# Limits and scaling of the SAPT(DFT) polarisation terms

## The three terms at any overlap

I use atomic units and take closed-shell molecules A and B with fixed nuclei, nondegenerate ground states and real wavefunctions. The polarisation terms of symmetry-adapted perturbation theory (SAPT) are the Rayleigh–Schrödinger corrections in the intermolecular Coulomb operator, built on products of monomer states without intermolecular antisymmetrisation. Integrals without limits run over all positions $1,1',2,2'$ that appear.

With $\varrho$ the ground-state charge density of nuclei and electrons, first order is

$$E_{\rm elst}=\int\frac{\varrho_A(1)\,\varrho_B(2)}{r_{12}} .$$

From the excitation energies $\epsilon_m$ and transition densities $n_m$ I define the negative of the density response function,

$$\alpha(1,1'|iu)=2\sum_m\frac{\epsilon_m\,n_m(1)\,n_m(1')}{\epsilon_m^2+u^2}.$$

In second order, states with A alone excited have matrix elements $\int n_m\omega_B$, where $\omega_B$ is an electron's potential energy in the field of $\varrho_B$. They contribute

$$E_{\rm ind}(A)=-\sum_m\frac{(\int n_m\omega_B)^2}{\epsilon_m}=-\frac12\int\omega_B(1)\,\alpha_A(1,1'|0)\,\omega_B(1').$$

States with both molecules excited contribute $-\sum_{mn}W_{mn}^2/(\epsilon_m+\epsilon_n)$, with $W_{mn}=\int n_m^A(1)n_n^B(2)/r_{12}$. The identity

$$\frac1{\epsilon_m+\epsilon_n}=\frac2\pi\int_0^\infty\frac{\epsilon_m\epsilon_n\,du}{(\epsilon_m^2+u^2)(\epsilon_n^2+u^2)}$$

factorises this sum:

$$E_{\rm disp}=-\frac1{2\pi}\int_0^\infty du\int\frac{\alpha_A(1,1'|iu)\,\alpha_B(2,2'|iu)}{r_{12}\,r_{1'2'}} .$$

I assume that each monomer has a Kohn–Sham representation, with the exact exchange-correlation potential and the exact frequency-dependent kernel $K_{xc}$. The potential then yields the true $\varrho$, and the Dyson equation of time-dependent density functional theory yields the true $\alpha$:

$$\alpha=\alpha^0-\alpha^0K\alpha,\qquad K=\frac1{r_{11'}}+K_{xc}.$$

Here $\alpha^0$ has the form of $\alpha$, with orbital energy differences $\Delta_{iv}$ and transition densities $\sqrt2\,\phi_i\phi_v$ ($i$ occupied, $v$ virtual). No step expanded $1/r_{12}$, so under these premises SAPT(DFT) gives all three terms exactly at any overlap.

Setting $K=0$ leaves the uncoupled sums

$$E^0_{\rm ind}(A)=-2\sum_{iv}\frac{\langle i|\omega_B|v\rangle^2}{\Delta_{iv}},\qquad E^0_{\rm disp}=-4\sum_{iv,jw}\frac{(iv|jw)^2}{\Delta_{iv}+\Delta_{jw}},$$

where $(iv|jw)$ is the Coulomb integral between $\phi_i\phi_v$ on A and $\phi_j\phi_w$ on B.

## A model water dimer

I represent a dimer of the process gas water vapour by two identical model molecules; all numbers below are the model's. With the normalised Gaussian $g=(2/\pi\sigma^2)^{3/2}e^{-2r^2/\sigma^2}$, each has

$$\varrho=-\mu\,\partial_zg,\qquad \alpha^0=\frac{f}{\Delta^2+u^2}\sum_{c=x,y,z}\partial_cg(1)\,\partial_cg(1').$$

I assume a width $\sigma$ = 2.5 bohr, a dipole $\mu$ = 0.75 a.u., an oscillator strength $f$ = 3 and a gap $\Delta$ = 0.5 hartree. The centres lie a distance $R$ apart on the $z$ axis, so the dipoles are head to tail.

I take the kernel to be frequency independent, with $\int\partial_cg\,K\,\partial_{c'}g=k\,\delta_{cc'}$. The Dyson equation becomes scalar and replaces $f/(\Delta^2+u^2)$ by

$$a(u)=\frac f{\Omega^2+u^2},\qquad \Omega^2=\Delta^2(1+\kappa),\qquad \kappa=\frac{kf}{\Delta^2}.$$

I require $\kappa>-1$ and write $a=f/\Omega^2$ for the static polarisability.

The Fourier transform of $g$ is $e^{-q^2\sigma^2/8}$, so two such unit charges interact with energy $\operatorname{erf}(s)/R$, where $s=R/\sigma$. The coupling of $\partial_cg$ on A to $\partial_cg$ on B is $T_c=-\partial_c^2[\operatorname{erf}(s)/R]$, and mixed components vanish by axial symmetry. Along and across the axis,

$$T_\parallel=-\frac{2D_\parallel}{R^3},\qquad T_\perp=\frac{D_\perp}{R^3},$$

$$D_\perp=\operatorname{erf}s-\frac{2s}{\sqrt\pi}e^{-s^2},\qquad D_\parallel=D_\perp-\frac{2s^3}{\sqrt\pi}e^{-s^2}.$$

At $R=0$ both couplings equal the Hartree part of $k$, which is $k_H=4/(3\sqrt\pi\sigma^3)$. I assume $k/k_H$ = 0.5. This gives $\Omega$ = 0.568 hartree and $a$ = 9.31 bohr³.

## Dimensional analysis

The quantities $a$ and $1/k$ are volumes, $\mu^2$ is energy times volume, and $f$ is energy squared times volume. Six parameters ($R,\sigma,\mu,f,\Delta,k$) and two dimensions leave four groups:

$$s,\qquad \kappa,\qquad p=\frac{\mu^2}{a\Omega},\qquad \lambda=\frac a{\sigma^3}.$$

The model has $\kappa$ = 0.289, $p$ = 0.106 and $\lambda$ = 0.596.

I set $t_c=aT_c$, which is $\lambda$ times a function of $s$, and add the induction energies of both molecules. Using $\int_0^\infty a(u)^2du=\pi a^2\Omega/4$, I obtain

$$E_{\rm elst}=\Omega p\,t_\parallel,\qquad E_{\rm ind}=-\Omega p\,t_\parallel^2,\qquad E_{\rm disp}=-\frac\Omega8\left(t_\parallel^2+2t_\perp^2\right).$$

## Overlap: the parameter $s$

I separate the multipole powers from the damping:

$$E_{\rm elst}=-\frac{2\mu^2}{R^3}D_\parallel,\qquad E_{\rm ind}=-\frac{4a\mu^2}{R^6}D_\parallel^2,\qquad E_{\rm disp}=-\frac{C_6}{R^6}F,$$

with $C_6=3a^2\Omega/4$ = 36.9 a.u. and $F=(2D_\parallel^2+D_\perp^2)/3$.

For $s\gg1$, the asymptotic form $\operatorname{erfc}s\simeq e^{-s^2}/(\sqrt\pi s)$ gives

$$1-D_\parallel\simeq\frac{2s^3e^{-s^2}}{\sqrt\pi}\left(1+\frac1{s^2}\right),\qquad 1-F\simeq\frac{8s^3e^{-s^2}}{3\sqrt\pi}\left(1+\frac3{2s^2}\right).$$

These corrections decay faster than any power of $1/R$, so a multipole series contains no trace of them.

For $s\ll1$, the series $\operatorname{erf}(s)/s=(2/\sqrt\pi)(1-s^2/3+s^4/10-\dots)$ gives $T_\parallel\simeq k_H(1-9s^2/5)$ and $T_\perp\simeq k_H(1-3s^2/5)$. All three terms stay finite, and

$$E_{\rm disp}\simeq-\frac38\,\Omega\,(ak_H)^2\,(1-2s^2).$$

To locate the crossovers I use the derivatives

$$D_\perp'=\frac{4s^2e^{-s^2}}{\sqrt\pi},\qquad D_\parallel'=\frac{(4s^4-2s^2)e^{-s^2}}{\sqrt\pi}.$$

Thus $D_\parallel$ first falls from zero and then rises to one, with a single positive zero at $s_0$ = 0.968. There the electrostatic energy changes sign and the induction energy vanishes. Beyond $s_0$ the factor $F$ increases, passing 1/2 at $s$ = 1.73, or $R$ = 4.33 bohr.

## Kernel: the parameter $\kappa$

At fixed $f$ and $\Delta$, induction scales as $\Omega^{-2}$ and dispersion as $\Omega^{-3}$. The ratios of coupled to uncoupled energies are therefore independent of $R$ in this model:

| Ratio | Closed form | Small $\kappa$ | Large $\kappa$ | Equals 1/2 at |
|---|---|---|---|---|
| $E_{\rm ind}/E^0_{\rm ind}$ | $(1+\kappa)^{-1}$ | $1-\kappa$ | $\kappa^{-1}(1-1/\kappa)$ | $\kappa=1$ |
| $E_{\rm disp}/E^0_{\rm disp}$ | $(1+\kappa)^{-3/2}$ | $1-3\kappa/2$ | $\kappa^{-3/2}(1-3/(2\kappa))$ | $\kappa=2^{2/3}-1$ |

Both ratios diverge as $\kappa\to-1$, where $\Omega$ vanishes. For my parameters, dropping the kernel raises the magnitude of induction by 28.9 % and that of dispersion by 46.3 %.

I represent an error in the potential by a shift of $\Delta$ at fixed $f$, $k$, $\mu$ and $\sigma$. From $\Omega^2=\Delta^2+kf$,

$$\frac{\partial\ln|E_{\rm ind}|}{\partial\ln\Delta}=-\frac2{1+\kappa},\qquad \frac{\partial\ln|E_{\rm disp}|}{\partial\ln\Delta}=-\frac3{1+\kappa}.$$

A positive kernel thus reduces the sensitivity to the gap.

## Polarity: the parameter $p$

The ratio $E_{\rm ind}/E_{\rm disp}=16pD_\parallel^2/(3F)$ is linear in $p$. It behaves as $(8p/3)(1-8s^2/5)$ at small $s$ and tends to $16p/3$ at large $s$. Induction therefore overtakes dispersion at long range when $p>3/16$. My model lies below this threshold, with a limiting ratio of 0.568.

At large $s$, $E_{\rm disp}/E_{\rm elst}\simeq\frac{3}{8}\,\lambda/(p\,s^3)$, which reaches one at $s$ = 1.28. Keeping the damping factors, I find the two energies equal at $s$ = 1.24.

## Coupling strength: the parameter $\lambda$

To go beyond second order I add a premise: each molecule consists of three harmonic dipole oscillators with response $a(u)$. The dimer's normal modes then have frequencies $\Omega\sqrt{1\pm t_c}$. Minimising over the static displacements and adding the change in zero-point energy gives

$$\frac E\Omega=\frac{p\,t_\parallel}{1+t_\parallel}+\frac12\sum_c\left(\sqrt{1+t_c}+\sqrt{1-t_c}-2\right).$$

For small $\lambda$ this reproduces the three terms. The leading corrections to $E$ are $\Omega p\,t_\parallel^3$ from the static part and $-(5\Omega/128)\sum_ct_c^4$ from the zero-point part.

The series converges when all $|t_c|<1$. The Coulomb kernel is positive definite, so the Cauchy–Schwarz inequality gives $|T_c|\le k_H$. Convergence at every $R$ follows for $\lambda<3\sqrt\pi/4$, which my model satisfies.

For large $\lambda$, a mode softens to zero frequency on approach when $s^3=2\lambda D_\parallel$. One iteration gives $s\simeq(2\lambda)^{1/3}[1-(1-D_\parallel)/3]$, with $D_\parallel$ evaluated at $(2\lambda)^{1/3}$.

## Energies of the model dimer

I give the energies in meV.

| $R$ (bohr) | $E_{\rm elst}$ | $E_{\rm ind}$ | $E_{\rm disp}$ | $E^0_{\rm disp}$ | $-C_6/R^6$ |
|---|---|---|---|---|---|
| 4.5 | −219 | −29.2 | −67.6 | −98.9 | −121 |
| 5.5 | −163 | −16.1 | −30.5 | −44.6 | −36.3 |
| 8 | −59.7 | −2.17 | −3.82 | −5.59 | −3.83 |

At 5.5 bohr, all orders beyond the second add −1.83 meV in the oscillator model.

Dropping the overlap multiplies the dispersion energy by $1/F$, and dropping the kernel multiplies it by $(1+\kappa)^{3/2}$. The two errors are equal at $R$ = 4.88 bohr. Because $F$ increases beyond $s_0$, the missing overlap is the larger error between $R=s_0\sigma$ and this distance, and the missing kernel is the larger error at all greater distances.

How far does each omission move the dispersion energy as the molecules approach? I plot $|E_{\rm disp}|$, $|E^0_{\rm disp}|$ and $C_6/R^6$ against $R$ for the model dimer, with $\sigma$ = 2.5 bohr and $\kappa$ = 0.289. The uncoupled curve stays a constant factor of 1.46 above the full result, whereas the multipole curve merges with the full result at long range but climbs away from it as the overlap grows, crossing the uncoupled curve at 4.88 bohr.

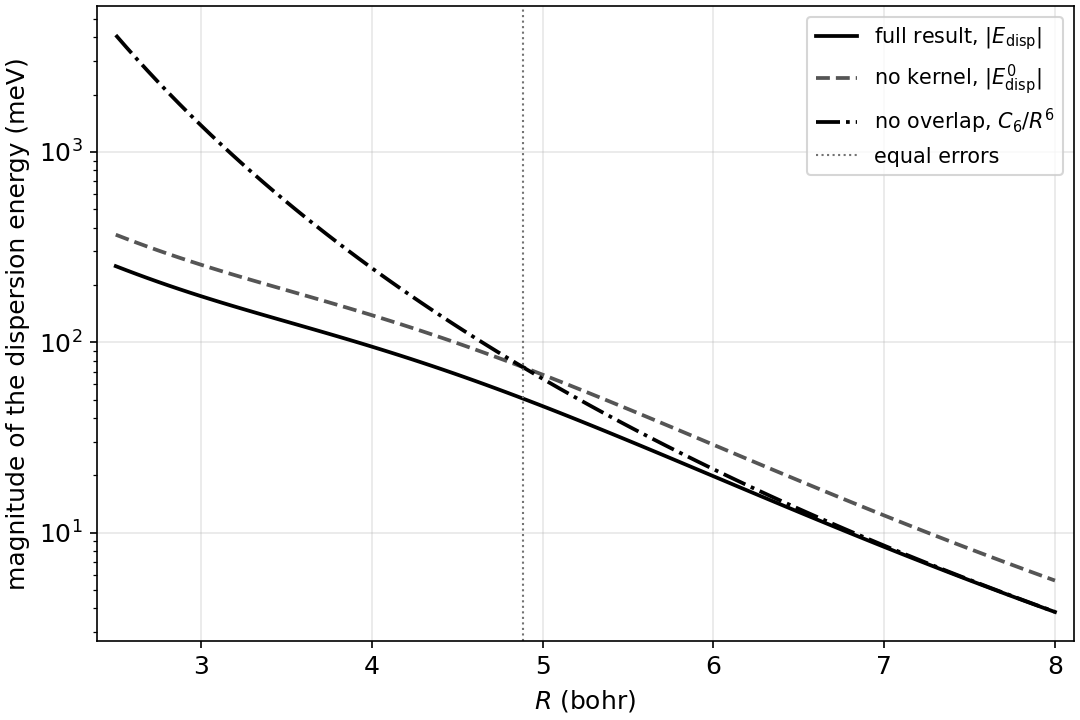

